**Electric field at the top corner of a Cu line under a dielectric cap**

A Cu line of rectangular cross-section is embedded in SiOCH. Its top face is level with the top of the SiOCH, and a SiCN cap covers both. A neighbouring conductor is held at a different potential. How does the field grow towards the top edge of the line, how do the two permittivities enter the exponent, and what peak field remains when the edge is rounded?

**Answer**

The field grows as r^(ν−1), where r is the distance from the edge and ν is the smallest positive root of

ε₁ cot(νa₁) + ε₂ cot(νa₂) = 0.

Here a₁ and a₂ are the angles filled by the two dielectrics. For your corner the root has a closed form, cos(πν) = −ε₂/(ε₁ + ε₂). In the model of a rounded edge solved in section 7, with tip radius ρ and voltage V, the peak field is proportional to (V/s)(s/ρ)^(1−ν) when ρ is small compared with the electrode distance s. The derivation follows.

**1. Premises and conventions**

- The edge is straight and nothing varies along it, so the problem is two-dimensional, with polar coordinates r, θ centred on the edge.
- The metal is an equipotential, φ = 0. The neighbour is at a positive potential, and no conductor is at a negative one.
- The dielectrics are linear, isotropic and homogeneous, with relative permittivities ε₁ and ε₂. There is no free charge in them or on their interface.
- Dielectric 1 fills 0 < θ < a₁ and dielectric 2 fills a₁ < θ < a₁ + a₂. The metal fills the remaining angle.
- The field energy per unit length near the edge is finite.

The field is E = −∇φ, and |E| denotes its magnitude.

**2. Solutions in the two wedges**

In each dielectric Laplace's equation holds:

r ∂/∂r (r ∂φ/∂r) + ∂²φ/∂θ² = 0.

Inserting φ = r^ν g(θ) gives g″ = −ν²g. The solutions that vanish on the two metal faces are

g = A sin(νθ) in dielectric 1,
g = B sin(ν(a₁ + a₂ − θ)) in dielectric 2.

At θ = a₁ the potential is continuous, and so is the normal component of the displacement, which is proportional to ε ∂φ/∂θ:

A sin(νa₁) = B sin(νa₂),
ε₁ A cos(νa₁) = −ε₂ B cos(νa₂).

The minus sign comes from differentiating the sine in dielectric 2, whose argument falls as θ rises. A solution other than A = B = 0 requires the determinant of this pair to vanish:

ε₁ cos(νa₁) sin(νa₂) + ε₂ sin(νa₁) cos(νa₂) = 0.  (1)

**3. The smallest root**

Let a be the larger of a₁ and a₂. For 0 < ν < π/a both sines are positive, so (1) may be divided by their product:

F(ν) = ε₁ cot(νa₁) + ε₂ cot(νa₂) = 0.  (2)

Each cotangent falls strictly, since d cot(νaᵢ)/dν = −aᵢ/sin²(νaᵢ). F tends to +∞ as ν → 0 and to −∞ as ν → π/a. There is therefore one root in this interval, and it is the smallest positive root of (1). Since both sines are positive there, the corresponding g can be chosen positive between the metal faces.

If ε₁ = ε₂, equation (1) becomes sin(ν(a₁ + a₂)) = 0, and the smallest root is ν = π/(a₁ + a₂). A square metal corner leaves a₁ + a₂ = 3π/2, hence ν = 2/3.

**4. Why this root governs the field**

The angular problem (εg′)′ + ν²εg = 0, with g = 0 on both faces, is a regular Sturm–Liouville problem. Its eigenfunctions gₙ are complete and orthogonal with weight ε. Its eigenvalues νₙ² are simple, and they are positive because νₙ² = ∫εgₙ′² dθ / ∫εgₙ² dθ. Expand the potential on each arc as

φ(r, θ) = Σ cₙ(r) gₙ(θ).

Multiply Laplace's equation by εgₙ and integrate over θ, by parts twice in the second term. The boundary terms vanish on the metal and cancel at the interface, which leaves

r (r cₙ′)′ = νₙ² cₙ, so cₙ = Aₙ r^νₙ + Bₙ r^(−νₙ).

By orthogonality, the radial part of the field energy is a sum of separate non-negative terms proportional to ∫ cₙ′² r dr. If Bₙ were not zero, the integrand would grow as r^(−2νₙ−1) and the integral would diverge at r = 0. Hence Bₙ = 0.

By the maximum principle φ is positive in the dielectrics. The lowest coefficient is c₁ = ∫εφg₁ dθ / ∫εg₁² dθ, with both φ and g₁ positive, so A₁ > 0. The term with the smallest exponent is thus present, and it dominates as r → 0:

|E| ∝ r^(ν−1).

This diverges at a sharp edge if ν < 1.

**5. The exponent for the capped line**

Measure θ from the top face of the Cu, through the cap. The SiCN fills a half-plane, a₁ = π. The SiOCH fills the quarter beside the sidewall, a₂ = π/2. With cot(x/2) = (1 + cos x)/sin x and x = πν, equation (2) becomes

ε₁ cos(πν) + ε₂ (1 + cos(πν)) = 0,

**cos(πν) = −ε₂/(ε₁ + ε₂), with 0 < ν < 1.**  (3)

The right-hand side lies between −1 and 0, so 1/2 < ν < 1 and the sharp corner is singular for every pair of positive permittivities. Equal permittivities give cos(πν) = −1/2 and return ν = 2/3. Raising ε₁/ε₂ moves the cosine towards 0 and ν towards 1/2, so a cap of higher permittivity strengthens the singularity.

**6. Field strength in each dielectric**

Keep the leading term and let U be its potential on the interface at distance s from the corner:

φ = U (r/s)^ν sin(νθ)/sin(πν) in SiCN,
φ = U (r/s)^ν sin(ν(3π/2 − θ))/sin(πν/2) in SiOCH.

The radial and angular derivatives contain the sine and cosine of the same argument, so their squares add up to an expression without θ:

|E₁| = (νU/s) (r/s)^(ν−1) / sin(πν),
|E₂| = (νU/s) (r/s)^(ν−1) / sin(πν/2).  (4)

Within each dielectric the magnitude depends on r alone.

**7. A rounded edge that can be solved**

An equipotential surface can be replaced by a conductor without changing the field outside it. Take the model in which the potential of section 6 fills the whole space between two such conductors:

- The line surface is the equipotential that crosses the interface at r = q.
- The counter-electrode is the equipotential φ = U, which crosses the interface at r = s, with s > q.

Both distances are measured from the vertex of the original sharp wedge. The voltage between the conductors is

V = U [1 − (q/s)^ν].  (5)

In the cap the line surface obeys r^ν sin(νθ) = q^ν sin(πν). Its point nearest the vertex is at θ = π/(2ν), which lies inside the cap because ν > 1/2. Its distance there is

r₀ = q [sin(πν)]^(1/ν).

Near this tip the surface is r = r₀ [sin(νθ)]^(−1/ν), with r′ = 0 and r″ = νr₀ at the tip. The curvature of a polar curve is

(r² + 2r′² − r r″)/(r² + r′²)^(3/2),

which here equals (1 − ν)/r₀. The tip radius is therefore ρ = r₀/(1 − ν), and

r₀ = (1 − ν)ρ,
q = bρ, with b = (1 − ν) [sin(πν)]^(−1/ν).  (6)

**8. The peak fields**

By (4) the field in each dielectric is largest where r is smallest. In the cap that is the tip, r = r₀.

In the SiOCH the line surface obeys r^ν sin(νθ′) = q^ν sin(πν/2), with θ′ = 3π/2 − θ between 0 and π/2. The sine rises over this range, so r ≥ q, and the largest field is at the point where the interface meets the metal. Inserting (5) and (6) into (4) gives

E₁,peak = [ν (1 − ν)^(ν−1) / sin(πν)] · (V/s)(s/ρ)^(1−ν) / [1 − (bρ/s)^ν],

**E₂,peak = [ν b^(ν−1) / sin(πν/2)] · (V/s)(s/ρ)^(1−ν) / [1 − (bρ/s)^ν].**  (7)

The peak field of the structure is the larger of the two. As ρ/s → 0 the last denominator tends to 1, and both peaks follow

E_peak ∝ (V/s)(s/ρ)^(1−ν).

The prefactors depend on ν and belong to this electrode shape. In a uniform dielectric the exponent 1 − ν is 1/3.

**9. Numerical illustration**

Take a model line with assumed relative permittivities ε₁ = 5 for the SiCN and ε₂ = 3 for the SiOCH, and an assumed tip radius ρ = 2 nm. Let the voltage be V = 1 V and the counter-electrode distance s = 20 nm.

- Equation (3) gives ν = 0.6224, below the uniform value 2/3. The field of the sharp corner would grow as r to the power −0.3776.
- Equation (6) gives b = 0.427, so the metal surface meets the interface at q = 0.853 nm. The tip lies at θ = 145 degrees, inside the cap.
- The denominator in (7) is 1 − (bρ/s)^ν = 0.860.
- The peak in the SiCN is E₁,peak = 0.135 V/nm.
- The peak in the SiOCH is E₂,peak = 0.144 V/nm.

The larger peak is thus in the SiOCH, where the interface meets the metal. The mean field along the interface is V/(s − q) = 0.0522 V/nm, so the corner raises the field to 2.75 times that mean in this model.

The cap permittivity ε₁ decides which dielectric carries the larger peak, as the plot of both peak fields (7) shows for fixed ε₂ = 3, ρ = 2 nm, s = 20 nm and V = 1 V. To the left of the crossing the larger peak is at the tip in the SiCN; to the right, where the model line lies, it is in the SiOCH at the interface.

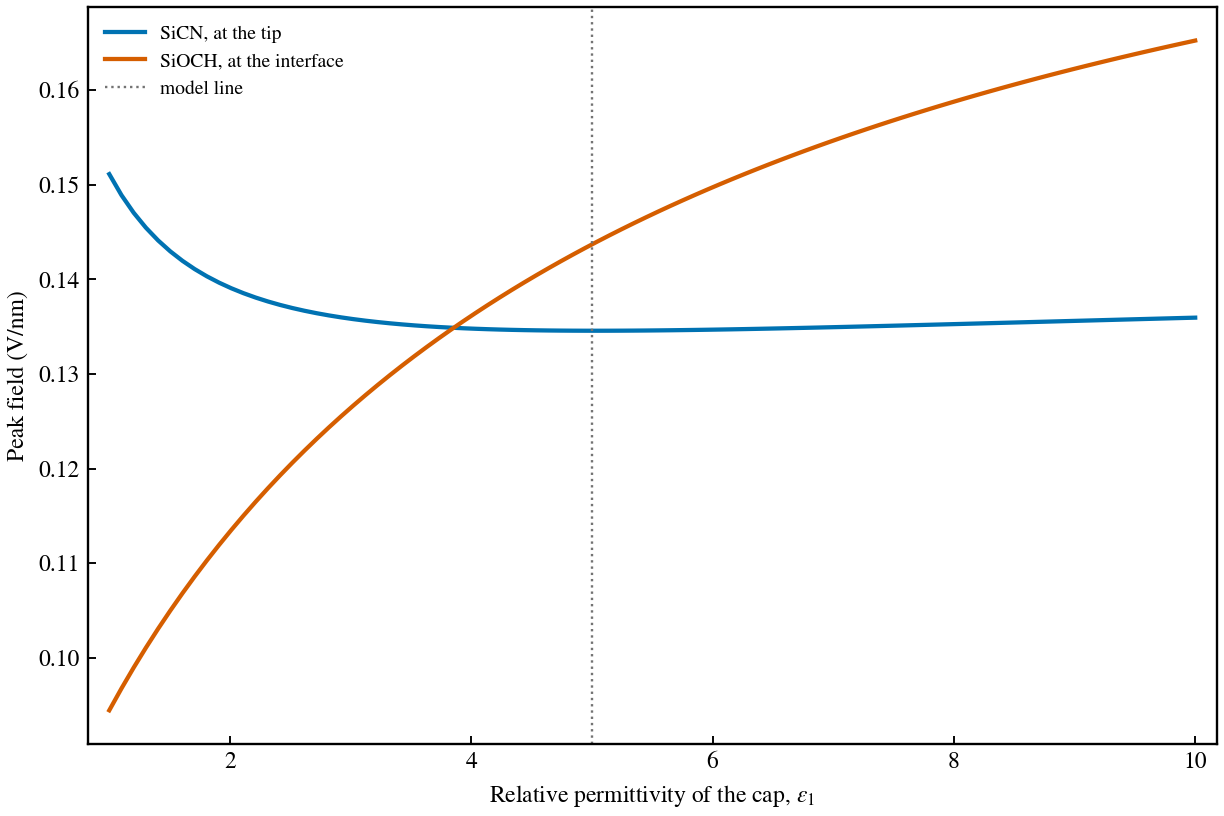

